# How a plate-voltage bump shifts the bitline signal of a DRAM cell

A one-transistor cell stores charge on a node whose capacitor has the plate as its other electrode. If the plate potential at reading differs by $\delta$ from its value at writing, the final bitline signal shifts by

$$\Delta s=\delta\,\frac{C_s}{C_s+C_p+C_b}.$$

Here $C_s$ is the storage capacitance between node and plate, $C_p$ is the parasitic capacitance from node to fixed potentials, and $C_b$ is the bitline capacitance to fixed potentials. The derivation follows the charge through one write, one bump and one read. At each prompt, cover the lines below it and commit to an answer first.

## Premises and conventions

1. All capacitances are positive and independent of voltage.
2. The storage node couples to the plate through $C_s$ and to fixed conductors through $C_p$. The bitline couples to fixed conductors through $C_b$, and has no capacitance to the plate or to the storage node.
3. The access transistor is an ideal switch. When off, it passes no charge. When on, it lets node and bitline reach the same potential. Switching it injects no charge.
4. The storage node does not leak between writing and reading.
5. The plate is driven: its potential is imposed from outside.
6. After the bump the bitline is precharged to $V_{\rm pre}$ with the switch off. It is then disconnected from its driver, and the switch turns on. The sense amplifier stays inactive until the potentials have settled.

The signal is $s=V_f-V_{\rm pre}$, where $V_f$ is the settled bitline potential. A positive $\delta$ means that the plate is higher at reading than at writing.

Several fixed conductors at potentials $U_j$, with capacitances $C_j$ to the node, contribute the charge

$$\sum_j C_j(V-U_j)=C_p(V-U),\qquad C_p=\sum_j C_j,\quad U=\frac{1}{C_p}\sum_j C_jU_j .$$

They therefore act as one conductor at the fixed potential $U$. In the same way, the surroundings of the bitline act as one conductor at a fixed potential $W$.

## Step 1: record the written charge

During writing the plate is at $V_P$ and the node is driven to $V_w$. When the switch opens, the charge on the node is

$$Q_w=C_s(V_w-V_P)+C_p(V_w-U).$$

**Predict:** the plate now rises by $\delta$. Which stays constant, the node's potential or its charge?

The charge stays constant, because the switch is off and the node does not leak. The potential must adjust.

## Step 2: let the plate move

Call the new node potential $V_h$. Equating the charge after the bump to the written charge gives

$$C_s(V_h-V_P-\delta)+C_p(V_h-U)=C_s(V_w-V_P)+C_p(V_w-U).$$

The terms in $V_P$ and $U$ appear on both sides and cancel. What remains is

$$(C_s+C_p)(V_h-V_w)=C_s\delta,$$

so that

$$V_h=V_w+\delta\,\frac{C_s}{C_s+C_p}.$$

The node follows the plate by the fraction $C_s/(C_s+C_p)$. This is a capacitive divider: $C_s$ pulls the node along with the plate, while $C_p$ ties it to potentials that do not move.

**Predict:** does this fraction also give the shift of the bitline signal?

It does not yet do so. The bitline capacitance has still to be charged from the node, and this divides the node's shift a second time.

## Step 3: precharge the bitline

With the switch off, the bitline is driven to $V_{\rm pre}$ and then disconnected. Its charge is

$$Q_b=C_b(V_{\rm pre}-W).$$

This charge does not contain $\delta$, because the bitline has no capacitance to the plate and its potential was set by the driver. The storage node keeps its charge $Q_w$ throughout the precharge.

## Step 4: connect node and bitline

The switch turns on. Charge can pass between node and bitline but cannot leave the pair, so $Q_w+Q_b$ is conserved. Both conductors settle at $V_f$, with the plate still at $V_P+\delta$.

**Predict:** write the charge balance before reading on. Which plate potential belongs on each side?

The final charge contains the plate potential at reading, $V_P+\delta$. The stored charge $Q_w$ contains the plate potential at writing, $V_P$. Hence

$$C_s(V_f-V_P-\delta)+C_p(V_f-U)+C_b(V_f-W)$$
$$=C_s(V_w-V_P)+C_p(V_w-U)+C_b(V_{\rm pre}-W).$$

The terms in $V_P$, $U$ and $W$ cancel again. Moving $-C_s\delta$ to the right gives

$$(C_s+C_p+C_b)V_f=(C_s+C_p)V_w+C_bV_{\rm pre}+C_s\delta.$$

Subtract $(C_s+C_p+C_b)V_{\rm pre}$ from both sides and divide by the total capacitance:

$$s=\frac{(C_s+C_p)(V_w-V_{\rm pre})+C_s\delta}{C_s+C_p+C_b}.$$

## Step 5: isolate the shift

Without a bump, $\delta=0$ and the signal is

$$s^{(0)}=\frac{(C_s+C_p)(V_w-V_{\rm pre})}{C_s+C_p+C_b}.$$

Subtracting this from $s$ leaves

$$\boxed{\Delta s=s-s^{(0)}=\delta\,\frac{C_s}{C_s+C_p+C_b}}$$

The same result follows from the two divisions in sequence:

$$\Delta s=\delta\;\underbrace{\frac{C_s}{C_s+C_p}}_{\text{plate to node}}\;\underbrace{\frac{C_s+C_p}{C_s+C_p+C_b}}_{\text{node to bitline}} .$$

The factor $C_s+C_p$ cancels between them. The written potential $V_w$ is absent from $\Delta s$, so a stored 0 and a stored 1 shift by the same amount in the same direction.

The charge balance contains the plate potential at two moments: when the node was isolated in writing, and when the read has settled. A plate excursion that returns to $V_P$ before the read therefore has $\delta=0$ and leaves no shift under these premises.

## A check through the current

The charge balance says nothing about how the charge moves. Give the closed switch a constant resistance $r$ and follow the current.

**Predict:** will $r$ appear in the final signal?

Let $C_1=C_s+C_p$, and let $u$ be the node potential minus the bitline potential. The current from node to bitline is $u/r$. It lowers the node potential at the rate $u/(rC_1)$ and raises the bitline potential at the rate $u/(rC_b)$. Therefore

$$\frac{du}{dt}=-\frac{u}{\tau},\qquad \tau=r\,\frac{C_1C_b}{C_1+C_b}.$$

Starting from $u(0)=V_h-V_{\rm pre}$, the solution is $u=(V_h-V_{\rm pre})e^{-t/\tau}$. The total rise of the bitline is

$$s=\frac{1}{C_b}\int_0^\infty\frac{u}{r}\,dt=\frac{\tau}{rC_b}(V_h-V_{\rm pre})=\frac{C_1}{C_1+C_b}(V_h-V_{\rm pre}).$$

The resistance sets the settling time and drops out of the signal. Inserting $V_h$ from Step 2 reproduces the expression for $s$ in Step 4.

## What if the bump comes late?

Suppose instead that the plate is still at $V_P$ when the switch turns on, and moves by $\delta$ after the charge has been shared. The bitline is floating and connected to the node.

**Predict:** is the shift larger, smaller or the same?

Node and bitline now form one isolated conductor. If its potential changes by $\Delta V$, conservation of its charge requires

$$C_s(\Delta V-\delta)+C_p\Delta V+C_b\Delta V=0,$$

and hence $\Delta V=\delta\,C_s/(C_s+C_p+C_b)$. The shift is the same. In the early case the node moves first and then shares its change with the bitline; in the late case both move together.

## What the shift does to the two data values

Let the written levels lie symmetrically about the precharge level, at $V_{\rm pre}+H$ for a 1 and $V_{\rm pre}-H$ for a 0, with $H>0$. Then

$$s_1=\frac{(C_s+C_p)H+C_s\delta}{C_s+C_p+C_b},\qquad s_0=\frac{-(C_s+C_p)H+C_s\delta}{C_s+C_p+C_b}.$$

**Predict:** for $\delta>0$, which data value loses signal?

The 0 does. Its signal is negative, and the shift is positive. As long as $C_s\delta<(C_s+C_p)H$, the signal keeps its sign, and its magnitude falls by the fraction

$$\lambda=\frac{\Delta s}{|s_0^{(0)}|}=\frac{C_s\delta}{(C_s+C_p)H},$$

where $s_0^{(0)}$ is the signal of the 0 without a bump. For $\delta<0$ the roles of 0 and 1 are exchanged, with $|\delta|$ in place of $\delta$.

The bitline capacitance has cancelled from $\lambda$. Raising $C_b$ reduces the shift in millivolts, but it reduces the undisturbed signal by the same factor. The separation $s_1-s_0$ does not contain $\delta$: the bump moves both signals together relative to a decision level fixed at $V_{\rm pre}$.

## Numerical illustration: an embedded cell

Take a model embedded cell with $C_b/C_s=0.5$. Treat the plate noise as a rise of $\delta=30$ mV between writing and reading. Let the parasitic ratio have the assumed value $C_p/C_s=0.05$, and let the written levels lie at an assumed distance $H=0.4$ V from the precharge level.

**Predict:** do you need the absolute capacitances?

Dividing numerator and denominator by $C_s$ shows that the ratios suffice:

$$\Delta s=\frac{\delta}{1+C_p/C_s+C_b/C_s}=\frac{30\ \text{mV}}{1+0.05+0.5}=19.4\ \text{mV}.$$

The stages of the calculation are:

| Quantity | Value |
|---|---|
| Rise of the isolated storage node, $V_h-V_w$ | 28.6 mV |
| Shift of the bitline signal, $\Delta s$ | 19.4 mV |
| Signal of a stored 0 without the bump | −271 mV |
| Signal of a stored 0 with the bump | −252 mV |
| Fraction of the 0 signal lost, $\lambda$ | 7.14 % |

In this model cell the plate rise moves the bitline signal upward by 19.4 mV, and the stored 0 keeps its negative sign with a reduced magnitude.

$C_b/C_s$ is varied along the horizontal axis, and the curve shows the signal shift $\Delta s$ for $\delta=30$ mV and $C_p/C_s=0.05$, both held fixed. The shift starts at the rise of the isolated node, 28.6 mV, when the bitline capacitance vanishes, and falls as the bitline takes a larger share of the total capacitance.

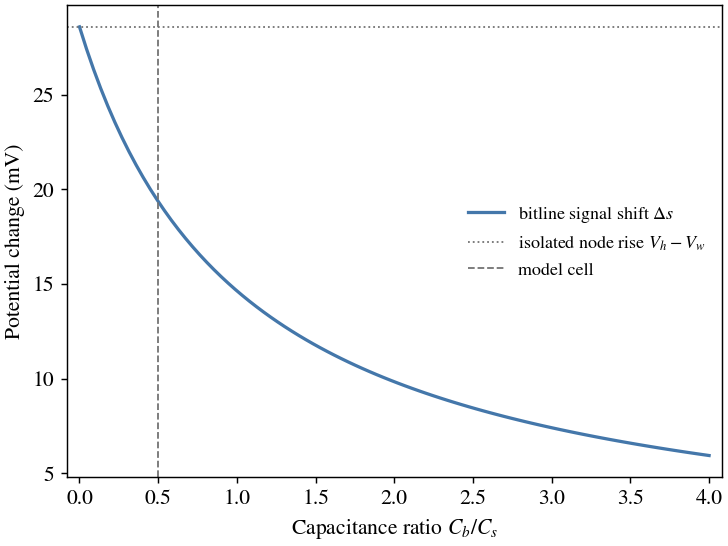

